# Appendix: Resolution, length and jitter of a Vernier delay line

## Model and conventions

A Vernier time-to-digital converter measures the interval $T\ge 0$ between a start edge and a stop edge. The start edge enters a slow delay line at time zero, and the stop edge enters a fast delay line at time $T$. Stage $k=1,2,\dots$ consists of one delay element of each line and an arbiter that compares the arrival times of the two edges behind these elements. The mean delay of an element is $t_1$ in the slow line and $t_2$ in the fast line, with $t_1>t_2>0$. Their difference is

$$\Delta=t_1-t_2 . \tag{A1}$$

The following premises hold throughout.

- The mean delays are known and are the same in every stage.
- The arbiter of stage $k$ returns $b_k=1$ if the start edge arrives no later than the stop edge, and $b_k=0$ otherwise. It adds neither offset nor noise.
- The two input edges carry no jitter, and the converter handles one pair of edges at a time.

The output code of a converter with $M$ stages is the number of ones, $m=\sum_{k=1}^{M}b_k$. The delays are free of noise in Problems 1 and 2 and random from Problem 3 onward. Angle brackets denote an average over the random delays. The standard normal density and its distribution function are

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad \Phi(z)=\frac12\,\mathrm{erfc}\!\left(-\frac{z}{\sqrt2}\right).$$

## Problem 1. The resolution

*Find the code as a function of $T$ for a line long enough that the stop edge overtakes the start edge. Assign a time to each code and find the mean square error of this assignment.*

**Solution.** The start edge reaches arbiter $k$ at the time $kt_1$, and the stop edge reaches it at $T+kt_2$. The lead of the start edge is therefore $T-k\Delta$, and each stage shortens it by $\Delta$. The arbiter returns one when this lead is not negative, that is, when $T\ge k\Delta$.

Arbiter $k$ thus compares $T$ with the threshold $k\Delta$. The code counts the thresholds that do not exceed $T$, so code $m$ belongs to the bin $m\Delta\le T<(m+1)\Delta$. We report the centre of this bin:

$$m=\left\lfloor\frac{T}{\Delta}\right\rfloor,\qquad \hat T_m=\left(m+\tfrac12\right)\Delta . \tag{A2}$$

By resolution we mean the bin width, or step, $\Delta$. It is set by the difference of the two delays, and it is smaller than either delay when $t_1<2t_2$.

If $T$ is uniformly distributed within a bin, the error $u=T-\hat T_m$ is uniform between $-\Delta/2$ and $\Delta/2$. Its mean is zero, and its mean square is the quantisation term

$$\epsilon_q^2=\frac1\Delta\int_{-\Delta/2}^{\Delta/2}u^2\,du=\frac{\Delta^2}{12}. \tag{A3}$$

## Problem 2. The length of the line

*After how many stages does the stop edge catch up with the start edge? How many stages cover the range $0\le T<T_R$, and how long does a conversion take?*

**Solution.** The two arrival times coincide at the stage number $n$ that solves $nt_1=T+nt_2$, where $n$ is treated as a real number. The first arbiter to return zero is the one with index $\lfloor n\rfloor+1$.

A line of $M$ stages yields the codes $0,\dots,M$. A code below $M$ confines $T$ to a bin. The code $M$ states that $T\ge M\Delta$, gives no upper bound, and counts as an overflow. The whole range is free of overflow when $M\Delta\ge T_R$. The catch-up point $n$ and the smallest sufficient number of stages $N$ are therefore

$$n=\frac{T}{\Delta},\qquad N=\left\lceil\frac{T_R}{\Delta}\right\rceil . \tag{A4}$$

These $N$ stages contain $2N$ delay elements and $N$ arbiters. From here on $T_R/\Delta$ is taken to be a whole number, so that $T_R=N\Delta$.

We define the conversion time as the time from the start edge until both edges have passed the last stage. It is the larger of $Mt_1$ and $T+Mt_2$. For $T\le M\Delta$ the larger one is $Mt_1$, and for $M=N$ this gives

$$t_{\mathrm{conv}}=Nt_1=T_R\left(1+\frac{t_2}{\Delta}\right). \tag{A5}$$

At fixed $T_R$ and $t_2$, halving the step doubles the number of stages and doubles the part of the conversion time that exceeds $T_R$.

## Problem 3. The accumulated jitter

*Let the delays of stage $j$ be $t_1+\xi_j$ and $t_2+\eta_j$. All $\xi_j$ and $\eta_j$ are independent Gaussian variables with mean zero and standard deviation $s$, drawn anew in each conversion. Find the distribution of the threshold of arbiter $k$, and the jitter of the threshold that lies nominally at $T$.*

**Solution.** The arrival times at arbiter $k$ are now $kt_1+\sum_{j\le k}\xi_j$ and $T+kt_2+\sum_{j\le k}\eta_j$. The arbiter returns one when $T\ge S_k$, where

$$S_k=k\Delta+e_k,\qquad e_k=\sum_{j=1}^{k}(\xi_j-\eta_j). \tag{A6}$$

We also set $S_0=e_0=0$. The displacement $e_k$ is measured on the same axis as $T$, so it is already referred to the input.

In the square of $e_k$, each product of two different variables averages to zero, because the variables are independent and have zero mean. There remain $k$ terms $\langle\xi_j^2\rangle$ and $k$ terms $\langle\eta_j^2\rangle$, each equal to $s^2$. The minus sign in Eq. (A6) drops out on squaring, so the variances of the two lines add.

A sum of independent Gaussian variables is Gaussian. The variance of the threshold and the probability that arbiter $k$ returns one are thus

$$\sigma_k^2=\langle e_k^2\rangle=2ks^2,\qquad P_k(T)=\Phi\!\left(\frac{T-k\Delta}{\sigma_k}\right). \tag{A7}$$

The threshold that lies nominally at $T$ has the index $n=T/\Delta$ of Eq. (A4). Its jitter is

$$\sigma_n=s\sqrt{2n}=s\sqrt{\frac{2T}{\Delta}} . \tag{A8}$$

At fixed $s$ and $T$, the jitter grows as the resolution is refined: halving $\Delta$ doubles the number of stages passed and multiplies $\sigma_n$ by $\sqrt2$. The jitter exceeds one step when $2s^2T/\Delta>\Delta^2$, that is, when $\Delta^3<2s^2T$.

The factor 2 in Eq. (A7) rests on the independence of the two lines. If $\xi_j$ and $\eta_j$ of the same stage had a correlation coefficient $\rho$, with different stages still independent, each stage would contribute $2s^2(1-\rho)$. We keep $\rho=0$.

## Problem 4. Order of the thresholds and overflow

*Bound the probability that the thresholds of an $M$-stage line are out of order. Then find the number of stages for which the overflow probability is at most $\Phi(-\kappa)$ throughout the range, for a chosen $\kappa>0$.*

**Solution.** Neighbouring thresholds share the noise of all stages but one. The width of bin $k$ is

$$w_k=S_{k+1}-S_k=\Delta+\xi_{k+1}-\eta_{k+1},$$

a Gaussian variable with mean $\Delta$ and variance $2s^2$, whatever the value of $k$. It fails to be positive with probability $\Phi(-\Delta/\sqrt{2s^2})$. The probability of a union of events is at most the sum of their probabilities. The probability that at least one of the $M$ widths fails to be positive therefore obeys

$$p_{\mathrm{dis}}\le\frac M2\,\mathrm{erfc}\!\left(\frac{\Delta}{2s}\right). \tag{A9}$$

The argument of this bound compares the step with the jitter $s$ of a single element, whereas Eq. (A8) involves the jitter of all the elements passed. When the thresholds are ordered, the arbiters return an unbroken run of ones followed by zeros.

From here on we take as a premise that the bound (A9) is much smaller than one, and we disregard the disordered conversions. Expressions derived for ordered thresholds are averaged with the Gaussian distribution of Problem 3.

An overflow then occurs when $S_M\le T$. Its probability $P_M(T)$ increases with $T$, so it is bounded by $P_M(T_R)$. For $M=N$ this bound equals $1/2$, since the last threshold is centred on the end of the range. The requirement $P_M(T_R)\le\Phi(-\kappa)$ reads

$$M\Delta-T_R\ge\kappa s\sqrt{2M}.$$

This is a quadratic inequality in $\sqrt M$ with one positive root. Squaring that root gives

$$M\ge\frac{\left(\kappa s+\sqrt{\kappa^2s^2+2\Delta T_R}\right)^2}{2\Delta^2}. \tag{A10}$$

We call the $M-N$ additional stages guard stages.

## Problem 5. The error of the reported time

*Find the mean square of $T-\hat T_k$ among the conversions that return the code $k<M$. Take $T$ to be independent of the jitter and uniform on $0\le T<L$, with $L\to\infty$ so that this range contains every threshold. Then average over the codes $0,\dots,N-1$.*

**Solution.** For given delays, code $k$ appears when $S_k\le T<S_{k+1}$. Its probability is $\langle w_k\rangle/L=\Delta/L$, the same for all codes below $M$. The integral of the squared error over the bin is

$$J_k=\int_{S_k}^{S_{k+1}}(T-\hat T_k)^2\,dT=\frac13\left[\left(\frac\Delta2+e_{k+1}\right)^3+\left(\frac\Delta2-e_k\right)^3\right].$$

Each cube contains a single displacement, so the correlation between $e_k$ and $e_{k+1}$ does not enter the average. The first and third moments of $e_k$ vanish, which leaves

$$\left\langle\left(\frac\Delta2\pm e_k\right)^3\right\rangle=\frac{\Delta^3}{8}+\frac32\,\Delta\,\sigma_k^2 .$$

Adding the two cubes gives

$$\langle J_k\rangle=\frac{\Delta^3}{12}+\frac\Delta2\left(\sigma_k^2+\sigma_{k+1}^2\right).$$

The mean square error for code $k$ is $\langle J_k\rangle/L$ divided by the probability $\Delta/L$ of that code, and $L$ cancels. With Eq. (A7) we obtain

$$\epsilon_k^2=\frac{\Delta^2}{12}+(2k+1)s^2=\frac{\Delta^2}{12}+\frac{2s^2\hat T_k}{\Delta}. \tag{A11}$$

The first term is the quantisation term (A3). The second is the square of the jitter (A8), evaluated at the reported time. The jitter of the thresholds therefore enters the error of the reading in quadrature with the quantisation error.

The $N$ codes are equally probable, and $\sum_{k=0}^{N-1}(2k+1)=N^2$. Their average is

$$\bar\epsilon^{\,2}=\frac{\Delta^2}{12}+Ns^2=\frac{\Delta^2}{12}+\frac{s^2T_R}{\Delta}. \tag{A12}$$

The averaged jitter variance $Ns^2$ is half the value $\sigma_N^2=2Ns^2$ at the end of the range.

## Problem 6. The step of least error

*Minimise $\bar\epsilon$ at fixed $T_R$, taking $s$ to be independent of $\Delta$ and treating $\Delta$ as continuous. What stage jitter allows a target error $\epsilon_0$ to be met?*

**Solution.** The first derivative of Eq. (A12) with respect to $\Delta$ is $\Delta/6-s^2T_R/\Delta^2$. The second derivative, $1/6+2s^2T_R/\Delta^3$, is positive, so the single zero of the first derivative is the minimum. It lies at $\Delta_*^3=6s^2T_R$.

At this step the jitter term equals $\Delta_*^2/6$, twice the quantisation term, and the two add to $\Delta_*^2/4$. Hence

$$\Delta_*=\left(6s^2T_R\right)^{1/3},\qquad \bar\epsilon_{\min}=\frac{\Delta_*}{2}. \tag{A13}$$

With $x=\Delta/\Delta_*$, Eq. (A12) takes the form

$$\frac{\bar\epsilon^{\,2}}{\bar\epsilon_{\min}^{\,2}}=\frac13\left(x^2+\frac2x\right). \tag{A14}$$

For $x<1$ a further refinement of the step increases the error, and by Eqs. (A4) and (A5) it also increases the length and, at fixed $t_2$, the conversion time.

The premise of ordered thresholds can be checked at the optimum. With $N_*=T_R/\Delta_*$ we have $\Delta_*^2=6s^2N_*$, so the argument of the complementary error function in Eq. (A9) is $\sqrt{3N_*/2}$. For $M=N_*$ the bound therefore tends to zero as $N_*$ grows.

The target can be met when $\Delta_*/2\le\epsilon_0$. Cubing this condition and using Eq. (A13) gives

$$s^2T_R\le\frac43\,\epsilon_0^3 . \tag{A15}$$

Halving the least error thus requires dividing the range by 8 at fixed $s$, or dividing $s$ by $2\sqrt2$ at fixed range.

## Problem 7. A fixed interval and a bounded range

*Equations (A11) and (A12) select conversions by their code. Find instead the mean square error at a fixed $T$, and its average over $0\le T<T_R$. Let the overflow code be reported as $\hat T_M=(M+\tfrac12)\Delta$.*

**Solution.** Raising the code from $k-1$ to $k$ changes the squared error by

$$(\hat T_k-T)^2-(\hat T_{k-1}-T)^2=2\Delta\,(k\Delta-T).$$

For ordered thresholds, $b_k=1$ for $k\le m$ and $b_k=0$ for $k>m$. Starting from code zero and adding these changes, we find

$$(\hat T_m-T)^2=\left(T-\frac\Delta2\right)^2+2\Delta\sum_{k=1}^{M}b_k\,(k\Delta-T).$$

This expression is linear in the arbiter outputs, and $\langle b_k\rangle=P_k(T)$. The mean square error at fixed $T$ is therefore

$$\epsilon^2(T)=\left(T-\frac\Delta2\right)^2+2\Delta\sum_{k=1}^{M}(k\Delta-T)\,P_k(T). \tag{A16}$$

To integrate over $T$, substitute $z=(T-k\Delta)/\sigma_k$ in term $k$, so that $(k\Delta-T)P_k\,dT=-\sigma_k^2\,z\,\Phi(z)\,dz$. Since $\Phi'=\varphi$ and $\varphi'=-z\varphi$, an antiderivative of $z\Phi(z)$ is

$$G(z)=\frac12\left[(z^2-1)\,\Phi(z)+z\,\varphi(z)\right].$$

The average over the range becomes

$$\epsilon_R^2=\frac{(T_R-\Delta/2)^3+(\Delta/2)^3}{3T_R}-\frac{2\Delta}{T_R}\sum_{k=1}^{M}\sigma_k^2\left[G\!\left(\frac{T_R-k\Delta}{\sigma_k}\right)-G\!\left(-\frac{k\Delta}{\sigma_k}\right)\right]. \tag{A17}$$

This form includes the guard stages and the conversions in which jitter carries the code past $N-1$.

## Problem 8. A fine interpolator for one clock period

*A model time-of-flight sensor on silicon counts whole periods of a clock with period $T_c$ = 1 ns. A Vernier line measures the interval from a photon detection (start) to the next clock edge (stop), so that $T_R=T_c$. Assume the model parameters $t_1$ = 50 ps, $t_2$ = 40 ps and $s$ = 0.5 ps. Take the detector and the clock to be free of jitter, and the detections to be uniformly distributed within the period. Find (a) the step and length, (b) the jitter and the guard stages for $\kappa$ = 5, (c) the errors in time and distance, and (d) the best step and the conditions for a target error of 3 ps.*

**Solution.** All values below belong to the model with these assumed parameters.

**(a)** Equation (A1) gives a step of 10 ps. By Eq. (A4), one clock period needs $N$ = 100 stages, with 200 delay elements. Equation (A5) gives a conversion time of 5 ns for this length. Without jitter, an interval of 437 ps returns the code 43 and is reported as 435 ps.

**(b)** By Eq. (A8), the jitter is 5 ps at the middle of the period and 7.07 ps at its end. The right side of Eq. (A10) equals 103.6, so the line is built with $M$ = 104 stages, of which 4 are guard stages.

The overflow probability is then at most 1.5 × 10⁻⁸. The bound (A9) on disordered thresholds is 1.1 × 10⁻⁴³, which satisfies the premise of Problem 4. With the guard stages the conversion takes $Mt_1$ = 5.20 ns, more than five clock periods.

**(c)** The quantisation error is 2.89 ps, and the jitter averaged over the codes is $s\sqrt N$ = 5 ps. Equation (A12) combines them to $\bar\epsilon$ = 5.7735 ps. The average over the bounded range, Eq. (A17), gives $\epsilon_R$ = 5.7738 ps for the line with guard stages.

At the end of the period, Eq. (A16) gives $\epsilon(T_c)$ = 7.639 ps. The quadrature sum of the quantisation error and the jitter (A8) is 7.638 ps. In both comparisons the mean squares agree to better than one part in a thousand.

Let the light pulse leave at a clock edge and travel to the target and back at the vacuum speed of light $c$. The flight time is a whole number of periods minus $T$, and the distance is $c/2$ times the flight time. One step corresponds to $c\Delta/2$ = 1.50 mm. The interpolator contributes a root-mean-square distance error of $c\bar\epsilon/2$ = 0.865 mm per detection.

**(d)** The table follows from Eqs. (A3), (A4), (A5), (A8) and (A12). The step is varied through $t_1$ at fixed $t_2$ and $s$, and guard stages are not counted.

| $\Delta$ (ps) | $N$ | $t_{\mathrm{conv}}$ (ns) | $\epsilon_q$ (ps) | $\sigma_N$ (ps) | $\bar\epsilon$ (ps) |
|---|---|---|---|---|---|
| 40 | 25 | 2 | 11.5 | 3.54 | 11.8 |
| 20 | 50 | 3 | 5.77 | 5 | 6.77 |
| 10 | 100 | 5 | 2.89 | 7.07 | 5.77 |
| 5 | 200 | 9 | 1.44 | 10 | 7.22 |

The jitter rises from each row to the next, while the total error falls and then rises again. In the last row the jitter at the end of the period spans two steps, yet the bound (A9) on disordered thresholds is 1.5 × 10⁻¹⁰.

Equation (A13) places the optimum at $\Delta_*$ = 11.4 ps, with $\bar\epsilon_{\min}$ = 5.72 ps. By Eq. (A14), the step of 10 ps gives an error 0.87 % above this minimum. The target of 3 ps lies below the minimum, so no step in Eq. (A12) meets it. By Eq. (A15), it requires a stage jitter of at most 0.190 ps for the full clock period, or an interpolation range of at most 144 ps at the assumed stage jitter.

The step $\Delta$ is varied in the figure at fixed $T_R$ = 1 ns, to show the total error $\bar\epsilon$ of Eq. (A12) with its rising quantisation part $\Delta/\sqrt{12}$ and its falling jitter part $s\sqrt{T_R/\Delta}$. For the assumed $s$ = 0.5 ps, the total passes through its minimum at 11.4 ps and stays above the target. With $s$ reduced to 0.190 ps, the minimum moves to a step of 6 ps and just touches the target of 3 ps.

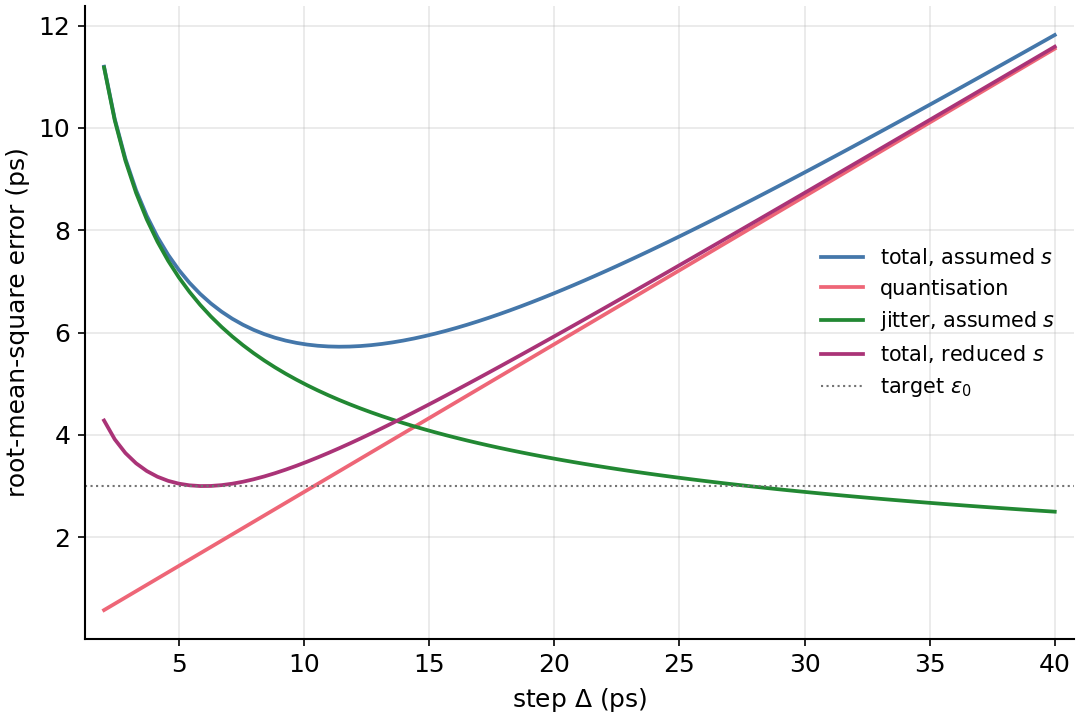

